\section*{Question: What permittivity does this sphere have, and is it distinguishable from a metal one?}

I have three values of an electrostatic potential, made up for an exercise and rounded as solver output would be. A point charge $q=+e$ sits in vacuum at distance $s=$ 11 nm from the centre of a neutral sphere. The potential is read on the line through the centre and the charge, at distance $z=$ 12 nm from the centre, and the potential of the bare charge is subtracted. What remains is the response of the sphere.

\begin{center}
\begin{tabular}{lll}
sphere & reading point & response (mV) \\
\hline
isolated metal & same side as the charge & $-$155.9 \\
TiO$_2$ & same side as the charge & $-$153.5 \\
TiO$_2$ & opposite side & $+$36.6
\end{tabular}
\end{center}

Each value has an independent standard error of 0.1 mV. Both spheres have the same radius $a$, which I'm not told, and the TiO$_2$ sphere is modelled with one scalar relative permittivity $\varepsilon$, also not told.

My attempt: a neutral metal sphere responds like a charge $-qa/s$ at $b=a^2/s$ plus $+qa/s$ at the centre. For the dielectric I multiplied both charges by $g=(\varepsilon-1)/(\varepsilon+1)$. The ratio of the first two readings is then $g$, which gives $\varepsilon=$ 129. Is that right, and how large is the error on $\varepsilon$?

\section*{Answer}

The shortcut puts the compensating charge in the wrong place. For a dielectric it is spread along the line from the centre to $b$, and this changes the ratio at the same order in $1/(\varepsilon+1)$ as the factor $g$ does. With the spread included, your readings give $\varepsilon=$ 167 with a standard error of 9.9.

\subsection*{The image of a dielectric sphere}

Take a homogeneous, isotropic, linear sphere without free charge, and measure the angle $\theta$ from the direction of $q$. Write the potential as $q/(4\pi\varepsilon_0)$ times
\begin{equation}
\sum_{n\ge 0} A_n r^n P_n(\cos\theta)\quad (r<a),
\qquad
\sum_{n\ge 0}\left(\frac{r^n}{s^{n+1}}+\frac{B_n}{r^{n+1}}\right)P_n(\cos\theta)\quad (a<r<s).
\end{equation}
The $B_n$ terms are the response, and they hold for all $r>a$. Continuity of the potential and of the normal displacement at $r=a$ requires
\begin{equation}
A_n=\frac{1}{s^{n+1}}+\frac{B_n}{a^{2n+1}},
\qquad
\varepsilon n A_n a^{n-1}=\frac{n a^{n-1}}{s^{n+1}}-\frac{(n+1)B_n}{a^{n+2}} .
\end{equation}
Eliminating $A_n$ gives
\begin{equation}
B_n=-\frac{(\varepsilon-1)n}{(\varepsilon+1)n+1}\,\frac{a^{2n+1}}{s^{n+1}} .
\end{equation}
Now set
\begin{equation}
\nu=\frac{1}{\varepsilon+1},\qquad g=\frac{\varepsilon-1}{\varepsilon+1}=1-2\nu,\qquad b=\frac{a^2}{s}.
\end{equation}
Since $a^{2n+1}/s^{n+1}=(a/s)\,b^n$, the coefficient splits into two parts:
\begin{equation}
B_n=-g\,\frac{a}{s}\,b^n+g\,\frac{a}{s}\,\frac{\nu}{n+\nu}\,b^n .
\label{split}
\end{equation}
A charge $Q$ on the axis at $x$ contributes $(Q/q)\,x^n$ to $B_n$. The first part of \eqref{split} is therefore a point charge $-gqa/s$ at $b$. The second part needs a line density $\lambda(x)$ whose $n$th moment is $gq(a/s)\,b^n\nu/(n+\nu)$. Because $\int_0^1 \nu u^{\nu-1}u^n\,du=\nu/(n+\nu)$, that density is
\begin{equation}
\lambda(x)=\frac{g}{\varepsilon+1}\,\frac{q}{a}\left(\frac{x}{b}\right)^{-\varepsilon/(\varepsilon+1)},\qquad 0<x<b .
\label{line}
\end{equation}
This is Neumann's line image. Its total charge is $+gqa/s$, so point and line together carry no charge.

The part of the line charge lying between the centre and $x$ is the fraction $w=(x/b)^{\nu}$. For $\varepsilon\to\infty$ this fraction tends to 1 at every fixed $x>0$. The line then shrinks to a point charge $qa/s$ at the centre, and $g\to1$, which is the isolated neutral metal sphere.

\subsection*{Potential at the reading point}

Use $w$ as the integration variable, so that $x=b\,w^{\varepsilon+1}$ and equal steps of $w$ carry equal charge. With $K=e/(4\pi\varepsilon_0)$ and $t=b/z=a^2/(sz)$, the response on the side of the charge is $-D$, where
\begin{equation}
D=\frac{gKa}{sz}\left[\frac{1}{1-t}-\int_0^1\frac{dw}{1-t\,w^{\varepsilon+1}}\right]
=\frac{gKa}{sz}\sum_{n\ge1}\frac{n\,t^n}{n+\nu}.
\label{D}
\end{equation}
For the metal sphere $\nu=0$ and $g=1$, and the response is $-M$ with
\begin{equation}
M=\frac{Ka}{sz}\,\frac{t}{1-t}=\frac{K}{\sqrt{sz}}\,\frac{t^{3/2}}{1-t}.
\label{M}
\end{equation}
The ratio $R=D/M$ depends on two dimensionless numbers:
\begin{equation}
R=F(\nu,t)=(1-2\nu)\,\frac{1-t}{t}\sum_{n\ge1}\frac{n\,t^n}{n+\nu}.
\label{F}
\end{equation}

\subsection*{Step 1: the radius}

The right side of \eqref{M} rises steadily with $t$ from zero without bound on $0<t<1$, so the metal reading fixes one value of $t$. Solving gives $t=$ 0.6136, and $a=\sqrt{t\,s\,z}$ gives
\begin{equation}
a = 8.9997\ \mathrm{nm}.
\end{equation}
Differentiating \eqref{M} yields $d\ln M/d\ln t=(3-t)/[2(1-t)]$. As $a\propto\sqrt t$ at fixed $s$ and $z$,
\begin{equation}
\frac{\delta a}{a}=\frac{1-t}{3-t}\,\frac{\delta M}{M}.
\label{da}
\end{equation}
The standard error of the radius is 0.0009 nm.

\subsection*{Step 2: the permittivity}

For $0\le\nu\le 1/2$, that is for $\varepsilon\ge1$, both factors of \eqref{F} that contain $\nu$ fall as $\nu$ grows. $F$ therefore drops from 1 at $\nu=0$ to 0 at $\nu=1/2$, and each ratio between these limits belongs to one $\nu$. Your readings have $R=$ 0.9846, and the root of \eqref{F} is
\begin{equation}
\nu = 0.595\,\%,\qquad \varepsilon=\frac1\nu-1 = 167.
\end{equation}

To see what went wrong with the shortcut, expand \eqref{F} to first order in $\nu$, using $\sum t^n/n=-\ln(1-t)$:
\begin{equation}
1-R\simeq\nu\,(2+h),\qquad h=-\frac{1-t}{t}\ln(1-t).
\label{first}
\end{equation}
The 2 comes from $g$, and $h$ comes from the spread of the line charge. Here $h=$ 0.599, and \eqref{first} by itself gives $\varepsilon\simeq(2+h)/(1-R)-1=$ 168. Dropping $h$ gives $2/(1-R)-1$, which is your 129.

The spread matters even though most of the line charge is close to the centre. The fraction beyond $b/2$ is $1-2^{-\nu}=$ 0.41 \%, but the whole difference from the metal, $1-R$, is just 1.5 \%. Both are of first order in $\nu$. The function $h$ tends to 1 for $t\to0$ and to 0 for $t\to1$, so to this order the shortcut becomes right when charge and reading point both approach the surface.

Which permittivity does each formula assign to the same pair of readings? The plot shows the ratio \eqref{F} and the shortcut $R=g$ against $\varepsilon$, with $t$ held at 0.6136, and your measured ratio as a horizontal line. That line meets the shortcut at $\varepsilon=$ 129 and the full ratio only at 167, and both curves flatten towards large $\varepsilon$, so a small shift of the line moves the crossing a long way.

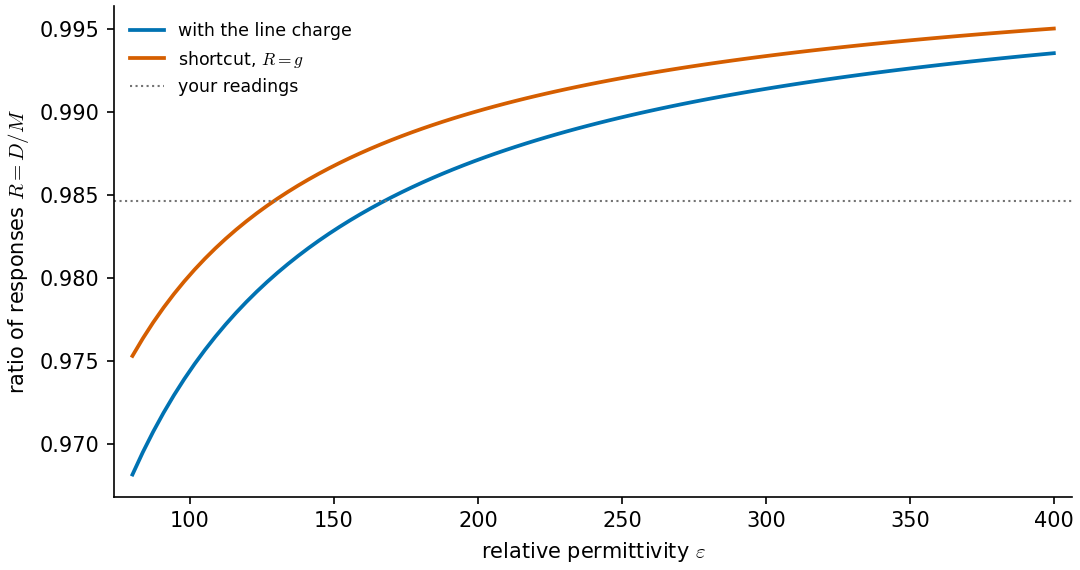

\subsection*{How the errors carry through}

Define the sensitivity $S=-\partial F/\partial\nu$. Termwise differentiation gives
\begin{equation}
S=\frac{1-t}{t}\sum_{n\ge1}\left[\frac{2n}{n+\nu}+\frac{(1-2\nu)\,n}{(n+\nu)^2}\right]t^n .
\label{S}
\end{equation}
The metal reading enters twice, through $R=D/M$ and through $t$. Varying $D/M=F(\nu,t)$ and inserting $\delta t/t=2\,\delta a/a$ from \eqref{da}, one finds
\begin{equation}
\delta\nu=\frac{1}{MS}\left(-\delta D+A\,\delta M\right),
\qquad
A=R+\frac{2t(1-t)}{3-t}\,\frac{\partial F}{\partial t}.
\label{dnu}
\end{equation}
The second term of $A$ is the effect of the uncertain radius. It is less than a hundredth of $R$ here, because $F=1$ for every $t$ at $\nu=0$ and so $\partial F/\partial t$ vanishes there. An error of the radius hardly disturbs the comparison with the metal.

With independent errors of equal size $\sigma$ in $D$ and $M$,
\begin{equation}
\sigma_\nu=\frac{\sigma}{MS}\sqrt{1+A^2},
\qquad
\sigma_\varepsilon=(\varepsilon+1)^2\,\sigma_\nu .
\label{sigma}
\end{equation}
The numbers are $S=$ 2.58, $\sigma_\nu=$ 0.0349 \% and $\sigma_\varepsilon=$ 9.9. A relative error of 0.064 \% in the readings has become one of 5.9 \% in $\varepsilon$. The factor $(\varepsilon+1)^2$ is responsible: the data determine $\nu$, and a large $\varepsilon$ is the reciprocal of a small number.

For the same reason the interval for $\varepsilon$ is lopsided. The limits $\nu\pm\sigma_\nu$ translate into $\varepsilon$ from 158 to 178. The results for $a$ and $\nu$ are also correlated, since both contain $\delta M$. From \eqref{da} and \eqref{dnu} the correlation coefficient is $A/\sqrt{1+A^2}=$ 0.70.

Your shortcut's value of $\nu$, which is $(1-R)/2$, lies more than four $\sigma_\nu$ above the root of \eqref{F}. The discrepancy is thus not covered by the reading errors.

\subsection*{Check with the third reading}

The reading on the opposite side has not been used yet. There the distance to an image element at $x$ is $z+x$, so $t$ changes sign inside the bracket of \eqref{D}:
\begin{equation}
V_{\rm opp}=-\frac{gKa}{sz}\left[\frac{1}{1+t}-\int_0^1\frac{dw}{1+t\,w^{\varepsilon+1}}\right].
\end{equation}
The fitted $a$ and $\varepsilon$ predict $+$36.61 mV, which agrees with your $+$36.6 mV within the reading error. A metal sphere of the fitted radius would give $+$37.33 mV, more than five reading errors away.

\subsection*{Is it TiO$_2$, and is it distinguishable from a metal?}

A compiled static dielectric constant of rutile is 170, for the field parallel to $c$ (Crystal data cards, temperature not stated). Used as the scalar $\varepsilon$ of this model, it corresponds to $\nu=$ 0.585 \%, within one $\sigma_\nu$ of the fit. Your made-up readings are thus compatible with that value.

The metal limit is $\nu=0$, and the fitted $\nu$ lies 17 standard errors above it. The sphere is clearly distinguishable from a metal one.

The same analysis tells how far this can be pushed. Near the metal limit $R\to1$, $A\to1$ and $S\to2+h$, so $\sigma_\nu\to\sqrt2\,\sigma/[M(2+h)]$. Requiring $\nu>2\sigma_\nu$ with this limiting error gives
\begin{equation}
\varepsilon<\frac{M(2+h)}{2\sqrt2\,\sigma}-1 .
\end{equation}
For your geometry and reading error the bound is 1400. Above it, a dielectric sphere differs from the isolated metal sphere by less than two standard errors in $\nu$, and the pair of readings on the side of the charge then supplies a lower limit for $\varepsilon$ instead of a value.